Dear colleague,

Two averages from a plasma-enhanced chemical vapour deposition (PECVD) tool determine, under the premises below, both its sensor noise and the largest factor by which its fault monitor amplifies that noise.

The monitor reads m = 6 signals: three gas flows, the forward RF power, the reflected RF power and the DC self-bias. Each is centred on its training mean and divided by a fixed scale, which gives a dimensionless column vector x. A partial least squares (PLS) model with A = 2 latent variables, trained on film thickness as its single response and then frozen, splits x as

x = PR′x + Qx,  Q = I − PR′,  R′P = I.  (1)

A prime denotes the transpose, and the m × A matrices R and P hold the weights and the loadings. Suppose that you cannot read these matrices, and that the monitor reports two numbers per reading: the squared Euclidean length U = |x|² and the squared residual q = |Qx|².

Hold the process at its training mean, so that x is sensor noise alone. I assume this noise to be Gaussian with zero mean, independent between channels and between readings, and of one unknown variance σ² in every scaled channel. The following values are made for this exercise and rounded as data are:

Number of readings: n = 2000
Average of U: ⟨U⟩ = 0.0604
Average of q over the same readings: ⟨q⟩ = 0.0712

The problem is to find σ, the spectral norm g of Q (the largest value of |Qx|/|x|) and the largest angle θ between the spans of P and R, each with its error. Your residual is on average larger than the vector it came from, so Q cannot be an orthogonal projector.

I begin with the link between g and θ. Since R′P = I, the matrix PR′ is a projector: it leaves the span of P fixed and annihilates every vector orthogonal to the span of R. The singular value decomposition supplies orthonormal bases aᵢ of the span of R and bᵢ of the span of P such that aᵢ′bᵢ = cos θᵢ and aᵢ′bⱼ = 0 for i ≠ j. The θᵢ are the principal angles, and their cosines are positive because R′P is nonsingular. Then

PR′ = Σᵢ bᵢaᵢ′/cos θᵢ,

because both sides fix each bᵢ and annihilate the vectors orthogonal to all the aᵢ.

For each nonzero angle write bᵢ = aᵢ cos θᵢ + eᵢ sin θᵢ. The eᵢ are orthonormal and orthogonal to all the aⱼ, so the planes spanned by the pairs aᵢ, eᵢ are mutually orthogonal. Within one plane, with the index dropped from the vectors,

Q(αa + βe) = (β − α tan θᵢ) e.  (2)

Thus Q annihilates b and sends the perpendicular unit vector −a sin θᵢ + e cos θᵢ to e/cos θᵢ. Its singular values in that plane are 0 and 1/cos θᵢ. A vanishing angle contributes a single direction that Q annihilates, and on everything orthogonal to these planes and directions Q is the identity. For a nontrivial split, 0 < A < m, it follows that

g = ‖Q‖ = 1/cos θ,  (3)

where θ is the largest principal angle. The condition A < m ensures that Q is not zero when all the angles vanish.

A single response restricts the angles further. Let S be the training covariance matrix of x, taken as positive definite, and s the vector of covariances between x and thickness. The PLS weights span the Krylov space of s, Ss, …, S^(A−1)s, which I take to have dimension A, and the loadings are P = SR(R′SR)⁻¹. The loadings therefore span Ss, …, S^A s. The two spaces share A − 1 independent vectors, so at most one principal angle differs from zero. The eigenvalues λᵢ of M = Q′Q are then g² once, 1 with multiplicity k = m − A − 1 = 3, and 0 with multiplicity A.

In an orthonormal eigenbasis of M the noise components are σzᵢ, with independent standard normal zᵢ. Hence

U = σ² Σ zᵢ²,  q = σ² Σ λᵢzᵢ².  (4)

The expectation of U is mσ², and that of q is Tσ², where T = k + g² = m − A + tan²θ. Equating these to your averages inverts the problem:

σ² = ⟨U⟩/m,  g² = m⟨q⟩/⟨U⟩ − k,  θ = arccos(1/g).  (5)

A real angle exists if ⟨q⟩/⟨U⟩ is at least (m − A)/m = 2/3. Your ratio is 1.179, which meets this condition and gives T = 7.07.

The errors of the two averages are correlated, because they come from the same readings. Each zᵢ² has a variance of two, so (4) gives

Var U = 2σ⁴m,  Var q = 2σ⁴(k + g⁴),  Cov(U, q) = 2σ⁴T,

and for the averages each of these is divided by n. I work to first order in the fluctuations, which requires large n, and evaluate the coefficients at the estimates. A change in the data shifts the estimate by

d(g²) = T (d⟨q⟩/⟨q⟩ − d⟨U⟩/⟨U⟩).  (6)

On squaring and taking the expectation, the bracket contributes (2/n)[(k + g⁴)/T² + 1/m] − 4/(mn), the last term coming from the covariance. With δ for one standard error,

δ(g²) = √[(2/n)(k + g⁴ − T²/m)].  (7)

Differentiating (3) and the first relation in (5) gives the remaining errors:

δg = (1/2) δ(g²)/g,  δθ = δg/(g tan θ),  δσ = (σ/2)√[2/(mn)],  (8)

with δθ in radians. The covariance of the bracket in (6) with d⟨U⟩/⟨U⟩ is (2/n)(1/m − 1/m) = 0, so the estimates of σ and g are uncorrelated at this order. Your data yield

σ = 0.1003 ± 0.0006
g² = 4.07 ± 0.11
g = 2.018 ± 0.026
θ = 60.3° ± 0.4°

Rounding moves each average by at most h = 0.00005. By (6) it moves g² by at most hT(1/⟨U⟩ + 1/⟨q⟩) = 0.011, less than a fifth of the standard error.

The expression for δθ diverges as θ tends to zero, so a small angle has to be judged through g² − 1 = tan²θ. At θ = 0, equation (7) becomes √[(2/n)A(m − A)/m] = 0.037. With your number of readings, tan²θ reaches this one standard error at θ = 10.8°.

An error in the premise of equal, independent channel noise carries through as well. Let the true noise covariance be σ²(I + E), where E is symmetric, has zero trace and has spectral norm at most ε. The expectation of U is unchanged, while that of q gains σ² tr(ME). For large n the estimate of g² is therefore displaced by

tr(ME) = tr[(M − I)E] = Σ (λᵢ − 1)Eᵢᵢ,

with E written in the eigenbasis of M. Since no |Eᵢᵢ| exceeds ε, the displacement is at most ε(g² − 1 + A) in magnitude. For an assumed ε = 0.05 this bound is 0.25, or 1.0° in θ to first order. It exceeds the standard error and does not fall as you add readings.

Finally, return to E = 0 and put the alarm at q > Lσ², treating σ as known. By (4), q/σ² is g²z² plus an independent chi-squared variable with three degrees of freedom. Integrating over the density of the latter gives the false-alarm probability per reading,

p = 1 − ∫₀ᴸ √(y/(2π)) exp(−y/2) erf(√[(L − y)/2]/g) dy.  (9)

For an orthogonal split, g = 1, this reduces to (1 + L/2)exp(−L/2), and a target of p = 0.01 sets L = 13.28. With your inferred g, the same limit gives p = 0.126, moving between 0.122 and 0.131 as g² moves by one standard error either way. To restore the target at the inferred g, solve (9) for L: you need L = 30.6, which places the alarm at q = 0.308.

Compared with an orthogonal split, your split with g = 2.018 gives more false alarms at every limit L, as the plot of (9) for E = 0 and known σ shows. Its curve falls much more slowly, so the ratio of the two probabilities grows as the limit is raised. The orthogonal curve crosses the target p = 0.01 at L = 13.28, where yours still stands at 0.126; yours reaches the target only at L = 30.6.

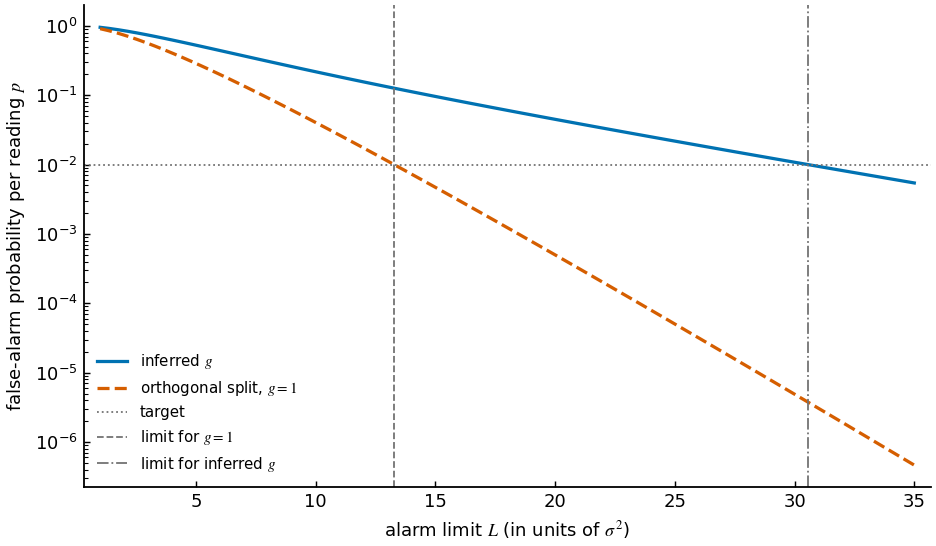

With best regards,
Your colleague in theory